## Worked problem: tunnelling through a tight-binding MgO barrier between iron layers

### Statement

An MgO barrier between two iron layers is modelled by a chain of $N$ orthonormal orbitals, one per atomic layer, with spacing $a$ and thickness $d=Na$. The electrons are independent, one spin channel is considered, and the temperature is zero. The Hamiltonian of this bridge is

$$
H_B=E_B\sum_{n=1}^{N}|n\rangle\langle n|+t\sum_{n=1}^{N-1}\bigl(|n\rangle\langle n+1|+|n+1\rangle\langle n|\bigr).
$$

Each iron layer is represented by a semi-infinite chain with hopping $-\gamma$, where $\gamma>0$, and with site energy equal to the Fermi energy $E_F=0$. The end orbital of the left chain is the donor $|D\rangle$, and that of the right chain is the acceptor $|A\rangle$. They couple to the bridge through

$$
W=V_D\bigl(|D\rangle\langle 1|+|1\rangle\langle D|\bigr)+V_A\bigl(|A\rangle\langle N|+|N\rangle\langle A|\bigr),
$$

and all matrix elements are real. The infinite bridge has a single band, $E(k)=E_B+2t\cos ka$, which stands for the conduction band of MgO; the model contains no other barrier band. The lower edge of this band lies at a height $\phi=fE_g$ above $E_F$, where $E_g$ is the band gap.

| Quantity | Value | Status |
|---|---|---|
| Band gap of MgO, $E_g$ | 7.83 eV | compiled value (Miglio 2020) |
| Fraction $f$ | 0.4 | assumed |
| Bridge hopping $t$ | −2 eV | assumed |
| Layer spacing $a$ | 0.2 nm | assumed |
| Contact coupling $V_D=V_A=V$ | −1.5 eV | assumed |
| Electrode parameter $\gamma$ | 3 eV | assumed |
| Bias $U$ | 10 mV | given |

Since they rest on assumed parameters, the numerical results belong to the model.

**(a)** Eliminate the bridge and find the effective coupling $H_{DA}$ at an energy $E$ below the band, for any $N$.

**(b)** Find the decay constant $\beta$, defined by $H_{DA}^2\propto e^{-\beta d}$, for weak hopping and for a long chain. Determine when the weak-hopping coupling is accurate.

**(c)** Find the net rate of electron transfer to first order in $U$ and lowest order in $H_{DA}$.

**(d)** Evaluate the decay constants, and the couplings and rates for $N=2$, 6 and 10. What added thickness lowers the rate tenfold?

### Solution

**(a) Elimination of the bridge.** Split a state of energy $E$ into its electrode part $\psi_P$ and its bridge part $\psi_B$. With $H_P$ the Hamiltonian of the two uncoupled electrodes, the Schrödinger equation reads

$$
(E-H_P)\psi_P=W\psi_B,\qquad (E-H_B)\psi_B=W\psi_P .
$$

If $E$ is not an eigenvalue of $H_B$, the second equation gives $\psi_B=G(E)W\psi_P$ with $G(E)=(E-H_B)^{-1}$. The first then becomes an eigenvalue equation for $H_P+WG(E)W$ on the electrodes alone. The added term shifts the two end orbitals and couples them:

$$
\Sigma_D=V_D^2G_{11},\qquad \Sigma_A=V_A^2G_{NN},\qquad H_{DA}=V_DV_A\,G_{1N}(E). \tag{1}
$$

Put $\Delta=E_B-E$. The matrix $H_B-E=-G^{-1}$ is tridiagonal, with $\Delta$ on the diagonal and $t$ beside it. Call its determinant $F_N$. Expansion along the last row gives

$$
F_N=\Delta F_{N-1}-t^2F_{N-2},\qquad F_0=1,\quad F_1=\Delta . \tag{2}
$$

Deleting row $N$ and column 1 leaves a triangular matrix with determinant $t^{N-1}$, and the cofactor carries the sign $(-1)^{N+1}$. Cramer's rule therefore yields

$$
G_{1N}=-\frac{(-t)^{N-1}}{F_N},\qquad G_{11}=G_{NN}=-\frac{F_{N-1}}{F_N}. \tag{3}
$$

Below the band $\Delta>2|t|$, so we can define $\theta>0$ and $q<1$ by

$$
\cosh\theta=\frac{\Delta}{2|t|},\qquad q=e^{-\theta}.
$$

The recursion (2) has the solutions $(|t|e^{\pm\theta})^N$, and the combination that meets its initial values is

$$
F_N=|t|^N\,\frac{\sinh (N+1)\theta}{\sinh\theta}.
$$

This is positive, so $G(E)$ exists. Equations (1) and (3) now give

$$
H_{DA}=-\frac{V_DV_A}{|t|}\left(-\frac{t}{|t|}\right)^{N-1}\frac{q^N(1-q^2)}{1-q^{2N+2}}. \tag{4}
$$

**(b) The two limits.** For $|t|/\Delta\to0$ at fixed $N$, the recursion gives $F_N\to\Delta^N$, and the coupling takes McConnell's form

$$
H_{DA}^{\mathrm M}=-\frac{V_DV_A}{\Delta}\left(-\frac{t}{\Delta}\right)^{N-1},\qquad \beta_{\mathrm M}=\frac{2}{a}\ln\frac{\Delta}{|t|}. \tag{5}
$$

Each of the $N$ bridge sites contributes a factor $-1/\Delta$, and each of the $N-1$ bonds between them a factor $t$.

For a long chain, meaning $q^{2N+2}\ll1$ at any $\Delta>2|t|$, the denominator in (4) tends to 1. Then $H_{DA}^2\propto e^{-2N\theta}$, and

$$
\beta=\frac{2\theta}{a}=\frac{2}{a}\operatorname{arccosh}\frac{\Delta}{2|t|}. \tag{6}
$$

To compare (5) with (4) and (6), use $\Delta/|t|=(1+q^2)/q$:

$$
\frac{H_{DA}}{H_{DA}^{\mathrm M}}=\frac{(1+q^2)^N(1-q^2)}{1-q^{2N+2}},\qquad \beta_{\mathrm M}-\beta=\frac{2}{a}\ln(1+q^2)>0. \tag{7}
$$

For weak hopping $q\simeq|t|/\Delta$, and the ratio expands as $1+(N-1)t^2/\Delta^2+\dots$ Thus $|t|\ll\Delta$ makes $\beta_{\mathrm M}$ accurate, while the coupling itself requires in addition $(N-1)t^2/\Delta^2\ll1$.

**(c) Transfer rate.** Let $g$ be the retarded Green function on the end orbital of an uncoupled electrode. Removing that orbital leaves an identical semi-infinite chain, so the elimination of part (a) gives $g=1/(E-\gamma^2g)$. At $E=0$ the root with negative imaginary part is $g=-i/\gamma$.

For $V_D=V_A=V$ both end orbitals acquire the same shift,

$$
\Sigma=-\frac{V^2}{|t|}\,\frac{\sinh N\theta}{\sinh(N+1)\theta}.
$$

Their Green function becomes $\tilde g=1/(i\gamma-\Sigma)$, and the local density of states on each is

$$
\rho=-\frac{1}{\pi}\operatorname{Im}\tilde g=\frac{\gamma}{\pi(\gamma^2+\Sigma^2)}. \tag{8}
$$

A state $|l\rangle$ of the left electrode couples to a state $|r\rangle$ of the right one with matrix element $\langle r|A\rangle H_{DA}\langle D|l\rangle$. By Fermi's golden rule, summed over the continuum of final states, it decays at the rate $(2\pi/\hbar)H_{DA}^2|\langle D|l\rangle|^2\rho$.

The bias raises the left chemical potential by $eU$ relative to the right one, with $e$ the elementary charge. Net transfer comes from the states in this window, whose weights $|\langle D|l\rangle|^2$ add up to $\rho\,eU$ to first order in $U$. The net rate is

$$
w=\frac{2\pi}{\hbar}\,H_{DA}^2\,\rho^2\,eU, \tag{9}
$$

with $H_{DA}$ and $\rho$ taken at $E_F$. For long chains $\Sigma\to-V^2q/|t|$, so $\rho$ becomes independent of $N$ and $w\propto e^{-\beta d}$.

The Green function on the pair $D,A$ is the inverse of the $2\times2$ matrix with diagonal elements $1/\tilde g$ and off-diagonal elements $-H_{DA}$. Its off-diagonal element is $\tilde g^2H_{DA}/(1-\tilde g^2H_{DA}^2)$. The lowest order used in (9) therefore requires $|\tilde gH_{DA}|^2\ll1$.

**(d) Numbers.** The energy $\Delta$ is measured to the band centre, which lies $2|t|$ above the band edge. With $\phi=fE_g$ = 3.13 eV,

$\Delta=\phi+2|t|$ = 7.13 eV.

Hence $\Delta/2|t|$ = 1.783, $\theta$ = 1.181 and $q$ = 0.307. Equations (6) and (5) give

$\beta$ = 11.8 nm⁻¹ and $\beta_{\mathrm M}$ = 12.7 nm⁻¹.

For $N=6$, equation (4) gives $H_{DA}$ = −0.850 meV. The shift is $\Sigma$ = −0.345 eV, so that $\rho$ = 0.105 eV⁻¹. With $2\pi/\hbar$ = 9.55 × 10¹⁵ eV⁻¹ s⁻¹, equation (9) becomes

$w$ = (9.55 × 10¹⁵ eV⁻¹ s⁻¹) × (8.50 × 10⁻⁴ eV)² × (0.105 eV⁻¹)² × (0.010 eV) = 7.57 × 10⁵ s⁻¹.

The same steps for the other thicknesses complete the table.

| $N$ | $d$ (nm) | $H_{DA}$ (meV) | $H_{DA}^{\mathrm M}$ (meV) | $(H_{DA}/H_{DA}^{\mathrm M})^2$ | $w$ (s⁻¹) |
|---|---|---|---|---|---|
| 2 | 0.4 | −96.0 | −88.5 | 1.18 | 9.65 × 10⁹ |
| 6 | 1.2 | −0.850 | −0.547 | 2.42 | 7.57 × 10⁵ |
| 10 | 2.0 | −0.00754 | −0.00338 | 4.96 | 59.4 |

For $N=2$ the golden-rule parameter $|\tilde gH_{DA}|^2$ is 0.0010, and the long-chain parameter $q^{2N+2}$ is 8.3 × 10⁻⁴. Both are smaller still for the thicker barriers, so the conditions for (6) and (9) hold in all three cases.

Each added layer divides the rate by $e^{2\theta}$ = 10.6, and a tenfold drop corresponds to an added thickness

$(\ln 10)/\beta$ = 0.195 nm.

With $|t|/\Delta$ = 0.280, McConnell's decay constant exceeds $\beta$ by 7.6 %. By (7) this difference accumulates in the exponent with every layer: at $N=10$, where $(N-1)t^2/\Delta^2$ = 0.71, using $H_{DA}^{\mathrm M}$ in (9) underestimates the rate of the model by a factor of 4.96.

The plot below shows the decay constants (5) and (6) against the assumed fraction $f$, with $E_g$ = 7.83 eV, $t$ = −2 eV and $a$ = 0.2 nm held fixed. As the band edge approaches $E_F$, $\beta$ falls to zero, whereas $\beta_{\mathrm M}$ tends to the finite value $(2\ln 2)/a$ = 6.93 nm⁻¹. For higher barriers $q$ becomes smaller and the curves draw together, with $\beta_{\mathrm M}$ always the larger, as (7) requires.

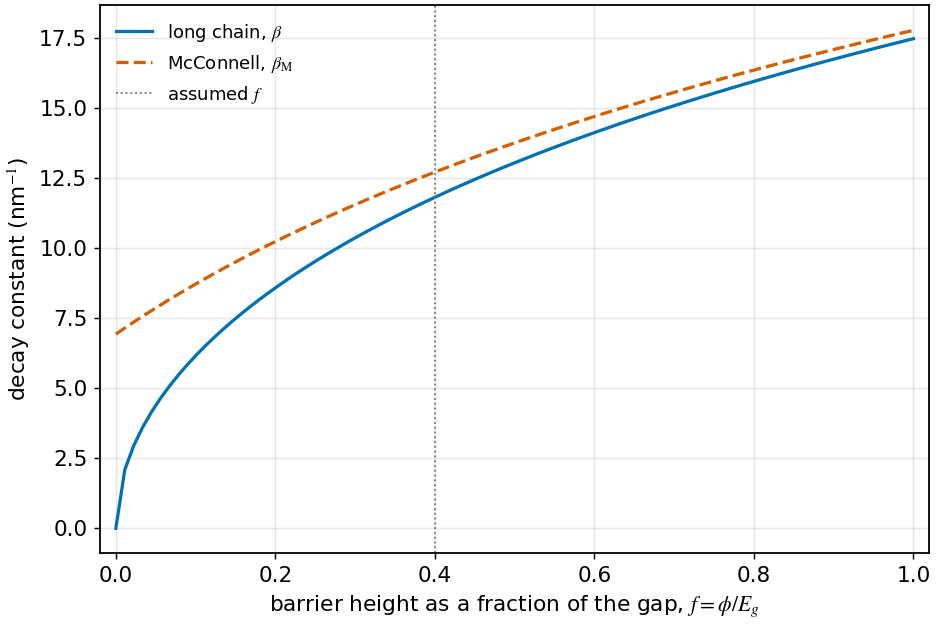

